\section{Thermal-runaway limit of a transistor with activated current}

A transistor whose current rises with temperature heats itself more strongly the hotter it becomes. At fixed bias this feedback is held in check by the flow of heat to the surroundings up to a critical channel temperature $T_{\mathrm c}$. For a current proportional to $\exp(-E/kT)$ and a constant thermal resistance to an ambient at $T_0$, this appendix derives
\begin{equation}
T_{\mathrm c}=\frac{E}{2k}\left[1-\sqrt{1-\frac{4kT_0}{E}}\,\right],\qquad E>4kT_0 ,
\label{eq:result}
\end{equation}
and shows that for $E\le 4kT_0$ the model has no runaway limit.

\subsection{Premises and conventions}

Temperatures are absolute, $k$ is the Boltzmann constant, and $E$ is an energy per carrier. The derivation rests on four premises.

\begin{enumerate}
\item The channel has a single temperature $T$ and a constant heat capacity $C>0$.
\item The gate voltage and the drain voltage $V_{\mathrm D}>0$, both measured from the source, are held fixed. The drain current follows the instantaneous temperature as
\begin{equation}
I(T)=I_\infty\,\mathrm e^{-E/kT},\qquad I_\infty>0,\quad E>0 ,
\label{eq:current}
\end{equation}
where $I_\infty$ and $E$ do not depend on temperature or time. They may depend on the bias.
\item The gate current is zero, and the whole electrical power $V_{\mathrm D}I$ turns into heat in the channel.
\item Heat leaves the channel at the rate $(T-T_0)/R$, with a constant thermal resistance $R>0$ and a constant ambient temperature $T_0>0$.
\end{enumerate}

\subsection{Heat balance}

The heat stored per unit time is the heat produced less the heat removed:
\begin{equation}
C\,\frac{\mathrm dT}{\mathrm dt}=V_{\mathrm D}I_\infty\,\mathrm e^{-E/kT}-\frac{T-T_0}{R}.
\label{eq:balance}
\end{equation}
Three abbreviations shorten the algebra:
\begin{equation}
\Theta=\frac{E}{k},\qquad \tau=RC,\qquad \Lambda=R\,V_{\mathrm D}I_\infty .
\label{eq:abbrev}
\end{equation}
Here $\Theta$ is the activation energy expressed as a temperature and $\tau$ is the thermal time constant. The load $\Lambda$ also has the unit of temperature, and it contains the whole influence of the bias at given $E$. Multiplying Eq.~(\ref{eq:balance}) by $R$ gives
\begin{equation}
\tau\,\frac{\mathrm dT}{\mathrm dt}=F(T),\qquad F(T)=\Lambda\,\mathrm e^{-\Theta/T}-(T-T_0).
\label{eq:flow}
\end{equation}
A steady state $T_{\mathrm s}$ is a zero of $F$, so that
\begin{equation}
T_{\mathrm s}-T_0=\Lambda\,\mathrm e^{-\Theta/T_{\mathrm s}} .
\label{eq:steady}
\end{equation}
The right-hand side is positive, hence $T_{\mathrm s}>T_0$ for every $\Lambda>0$.

\subsection{Condition for stability}

Let the temperature deviate slightly from a steady state, $T=T_{\mathrm s}+u$. Since $F(T_{\mathrm s})=0$, the expansion of Eq.~(\ref{eq:flow}) to first order in $u$ is
\begin{equation}
\tau\,\frac{\mathrm du}{\mathrm dt}=F'(T_{\mathrm s})\,u ,\qquad
F'(T)=\frac{\Lambda\Theta}{T^2}\,\mathrm e^{-\Theta/T}-1 .
\label{eq:linear}
\end{equation}
The steady-state condition (\ref{eq:steady}) replaces $\Lambda\,\mathrm e^{-\Theta/T_{\mathrm s}}$ by $T_{\mathrm s}-T_0$. The load then drops out:
\begin{equation}
F'(T_{\mathrm s})=g(T_{\mathrm s})-1,\qquad g(T)=\frac{\Theta\,(T-T_0)}{T^2}.
\label{eq:gain}
\end{equation}
The quantity $g$ is the gain of the thermal feedback loop. A small rise $u$ increases the heat production by $g\,u/R$, while the heat removal increases by $u/R$. The solution of the linear equation,
\begin{equation}
u(t)=u(0)\,\exp\!\left[\frac{(g-1)\,t}{\tau}\right],
\label{eq:decay}
\end{equation}
decays for $g<1$ and grows for $g>1$. A steady state is therefore stable if its gain is below one and unstable if its gain is above one. The heat capacity sets the rate of decay or growth and leaves the sign of $g-1$ unchanged.

\subsection{Temperatures of unit gain}

The boundary between the two cases is $g(T)=1$. Multiplication by $T^2$ turns this condition into
\begin{equation}
T^2-\Theta T+\Theta T_0=0 ,
\label{eq:quadratic}
\end{equation}
with the roots
\begin{equation}
T_\pm=\frac{\Theta}{2}\left[1\pm\sqrt{1-\frac{4T_0}{\Theta}}\,\right].
\label{eq:roots}
\end{equation}
Their position relative to $T_0$ follows from the shape of $g$. Its derivative is
\begin{equation}
g'(T)=\frac{\Theta}{T^2}-\frac{2\Theta(T-T_0)}{T^3}=\frac{\Theta\,(2T_0-T)}{T^3}.
\label{eq:gprime}
\end{equation}
The gain thus starts from $g(T_0)=0$, increases up to $T=2T_0$, and decreases towards zero beyond it. Its maximum is
\begin{equation}
g(2T_0)=\frac{\Theta}{4T_0}=\frac{E}{4kT_0}.
\label{eq:gmax}
\end{equation}
If $E>4kT_0$, this maximum exceeds one. The gain then passes through one once on each side of $2T_0$, and
\begin{equation}
T_0<T_-<2T_0<T_+ .
\label{eq:order}
\end{equation}
Steady states between $T_0$ and $T_-$ are stable, those between $T_-$ and $T_+$ are unstable, and those above $T_+$ are again stable. It remains to show which of the two boundaries a device reaches when its load is raised.

\subsection{Why the lower root is the runaway limit}

Solving Eq.~(\ref{eq:steady}) for the load gives the load that sustains a prescribed steady temperature $T$:
\begin{equation}
L(T)=(T-T_0)\,\mathrm e^{\Theta/T}.
\label{eq:load}
\end{equation}
The product rule yields
\begin{equation}
L'(T)=\mathrm e^{\Theta/T}\left[1-\frac{\Theta(T-T_0)}{T^2}\right]=\mathrm e^{\Theta/T}\,[1-g(T)] .
\label{eq:loadslope}
\end{equation}
Hence, for $E>4kT_0$, $L$ rises from zero at $T_0$ to a local maximum at $T_-$, falls to a local minimum at $T_+$, and rises without bound thereafter. Set
\begin{equation}
T_{\mathrm c}=T_-,\qquad \Lambda_{\mathrm c}=L(T_{\mathrm c}).
\label{eq:critical}
\end{equation}
Because $L$ is continuous and strictly increasing between $T_0$ and $T_{\mathrm c}$, each load with $0<\Lambda<\Lambda_{\mathrm c}$ has one steady state in this interval. It is stable, and it moves continuously from $T_0$ towards $T_{\mathrm c}$ as the load increases from zero to $\Lambda_{\mathrm c}$.

The fate of a device that starts at ambient temperature follows from the identity
\begin{equation}
F(T)=\mathrm e^{-\Theta/T}\,[\Lambda-L(T)] ,
\label{eq:sign}
\end{equation}
obtained by inserting Eq.~(\ref{eq:load}) into Eq.~(\ref{eq:flow}). The temperature rises where $L(T)<\Lambda$ and falls where $L(T)>\Lambda$. Three cases arise.

\paragraph{Load below the critical value.} For constant $\Lambda<\Lambda_{\mathrm c}$, $F$ is positive between $T_0$ and the lower steady state, so the temperature rises towards that state. It cannot pass a zero of $F$, and the approach is free of overshoot. If the load varies in time but stays below $\Lambda_{\mathrm c}$, then $F(T_{\mathrm c})<0$ at every instant. A temperature that starts at $T_0$ consequently cannot cross $T_{\mathrm c}$.

\paragraph{Load at the critical value.} At $\Lambda=\Lambda_{\mathrm c}$ the linear coefficient in Eq.~(\ref{eq:linear}) vanishes at $T_{\mathrm c}$, and the second order decides. Differentiating Eq.~(\ref{eq:sign}) twice and using $L(T_{\mathrm c})=\Lambda_{\mathrm c}$ and $L'(T_{\mathrm c})=0$ leaves
\begin{equation}
F''(T_{\mathrm c})=-\mathrm e^{-\Theta/T_{\mathrm c}}L''(T_{\mathrm c})=g'(T_{\mathrm c})=\frac{\Theta\,(2T_0-T_{\mathrm c})}{T_{\mathrm c}^3}>0 .
\label{eq:second}
\end{equation}
To leading order the deviation obeys $\tau\,\mathrm du/\mathrm dt=\frac12 F''(T_{\mathrm c})\,u^2$. A positive deviation grows, so the state at $T_{\mathrm c}$ is itself not stable.

\paragraph{Load above the critical value.} Between $T_0$ and $T_+$ the function $L$ does not exceed $\Lambda_{\mathrm c}$, and the exponential $\mathrm e^{-\Theta/T}$ is at least $\mathrm e^{-\Theta/T_0}$. Equation~(\ref{eq:sign}) then gives, for constant $\Lambda>\Lambda_{\mathrm c}$,
\begin{equation}
F(T)\ge \mathrm e^{-\Theta/T_0}\,(\Lambda-\Lambda_{\mathrm c})>0,\qquad T_0\le T\le T_+ .
\label{eq:bound}
\end{equation}
The heating rate has a positive lower bound, and the temperature passes $T_+$ after a finite time. This is the runaway. If the premises hold only up to some temperature $T_{\mathrm m}$ between $T_{\mathrm c}$ and $T_+$, the same bound shows that the device reaches $T_{\mathrm m}$ in a finite time.

The three cases identify $T_{\mathrm c}=T_-$ as the end of the stable range connected to ambient temperature. With $\Theta=E/k$, Eq.~(\ref{eq:roots}) becomes Eq.~(\ref{eq:result}).

For $E\le 4kT_0$, Eq.~(\ref{eq:gmax}) gives $g\le1$, with equality at most at the single temperature $2T_0$. The function $L$ is then strictly increasing from zero to infinity. Each load has one steady state, with $F>0$ below it and $F<0$ above it, so that it attracts all starting temperatures. There is no runaway in this range of $E$.

\subsection{Critical rise and its limit for large activation energy}

The condition $g(T_{\mathrm c})=1$ directly relates the critical rise to the critical temperature:
\begin{equation}
\Delta T_{\mathrm c}=T_{\mathrm c}-T_0=\frac{kT_{\mathrm c}^2}{E}.
\label{eq:rise}
\end{equation}
To expand it, let $\varepsilon=kT_0/E$. The binomial series of the square root, valid for $4\varepsilon<1$, begins
\begin{equation}
\sqrt{1-4\varepsilon}=1-2\varepsilon-2\varepsilon^2-4\varepsilon^3+O(\varepsilon^4).
\label{eq:binomial}
\end{equation}
Insertion into Eq.~(\ref{eq:result}) gives
\begin{equation}
\frac{T_{\mathrm c}}{T_0}=\frac{1-\sqrt{1-4\varepsilon}}{2\varepsilon}=1+\varepsilon+2\varepsilon^2+O(\varepsilon^3),
\label{eq:series}
\end{equation}
and therefore
\begin{equation}
\Delta T_{\mathrm c}=\frac{kT_0^2}{E}\left[1+\frac{2kT_0}{E}+O\!\left(\frac{k^2T_0^2}{E^2}\right)\right].
\label{eq:approx}
\end{equation}
For $kT_0\ll E$ the critical rise tends to $kT_0^2/E$. By Eq.~(\ref{eq:rise}), the ratio of the full rise to this leading term is $(T_{\mathrm c}/T_0)^2$. Since $T_0<T_{\mathrm c}<2T_0$, this ratio lies between 1 and 4, and the leading term underestimates the critical rise.

\subsection{Critical power and current}

At the critical steady state the power removed equals the power produced:
\begin{equation}
P_{\mathrm c}=V_{\mathrm D}I_{\mathrm c}=\frac{\Delta T_{\mathrm c}}{R}.
\label{eq:power}
\end{equation}
The current $I_{\mathrm c}$ already contains the effect of self-heating. Let $I_{0\mathrm c}$ be the current that would flow at the same bias if the channel were held at $T_0$. Equation~(\ref{eq:current}) gives
\begin{equation}
\frac{I_{\mathrm c}}{I_{0\mathrm c}}
=\exp\!\left[\Theta\left(\frac1{T_0}-\frac1{T_{\mathrm c}}\right)\right]
=\exp\!\left[\frac{\Theta\,(T_{\mathrm c}-T_0)}{T_0T_{\mathrm c}}\right].
\label{eq:ratio1}
\end{equation}
At the limit, $\Theta(T_{\mathrm c}-T_0)=T_{\mathrm c}^2$, so the exponent reduces to $T_{\mathrm c}/T_0$:
\begin{equation}
I_{0\mathrm c}=I_{\mathrm c}\,\mathrm e^{-T_{\mathrm c}/T_0}
=\frac{\Delta T_{\mathrm c}}{R\,V_{\mathrm D}}\,\mathrm e^{-T_{\mathrm c}/T_0}.
\label{eq:isothermal}
\end{equation}
Self-heating thus raises the current by a factor between $\mathrm e$ and $\mathrm e^2$ before stability is lost. The thermal resistance determines the power and the current at the limit, whereas $T_{\mathrm c}$ depends on $E$ and $T_0$ alone.

\subsection{Numerical illustration}

Consider a model amorphous In--Ga--Zn--O transistor on polyimide at an ambient temperature of 300~K. Its activation energy is assumed to be 0.15~eV and its thermal resistance to ambient is assumed to be 50000~K/W. The drain voltage is 20~V. The results below are those of the model with these parameters.

The activation energy corresponds to $\Theta=$ 1741~K, and $4kT_0/E=$ 0.689. This is below one, so a runaway limit exists. Equation~(\ref{eq:result}) gives
\begin{equation}
T_{\mathrm c}=385.3~\mathrm K,\qquad \Delta T_{\mathrm c}=85.3~\mathrm K .
\label{eq:numbers}
\end{equation}
The leading term $kT_0^2/E$ amounts to 51.7~K. The full rise is larger by the factor $(T_{\mathrm c}/T_0)^2=$ 1.65, so the full formula is used for the power and current.

The critical power is 1.71~mW, and the critical current is 0.0853~mA. With the channel held at ambient temperature, the same bias would drive 0.0236~mA. Self-heating has therefore multiplied the current by 3.61 when the limit is reached.

At half the critical load, the lower solution of Eq.~(\ref{eq:steady}) is 315.8~K, where the loop gain is 0.275. The first half of the load thus heats the channel by 15.8~K, and the second half adds 69.5~K. Above the critical load, the model has no steady state below $T_+=$ 1355~K that could stop the heating.

The load that sustains a steady state climbs steeply from zero at ambient temperature to a maximum at $T_{\mathrm c}$, falls to a minimum at $T_+$, and then rises again; the rising parts are stable and the falling part is unstable. The curve is $L(T)/\Lambda_{\mathrm c}$ from Eq.~(\ref{eq:load}) against the steady channel temperature, with $E=$ 0.15~eV and $T_0=$ 300~K held fixed.

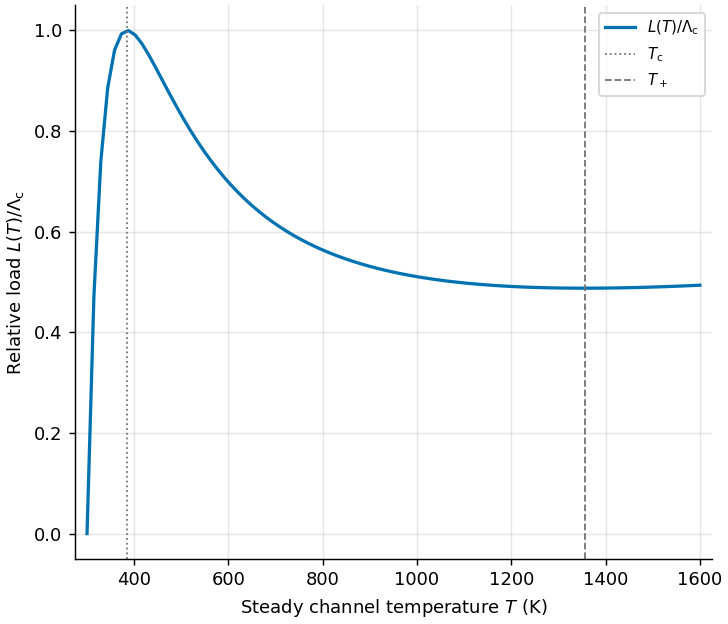

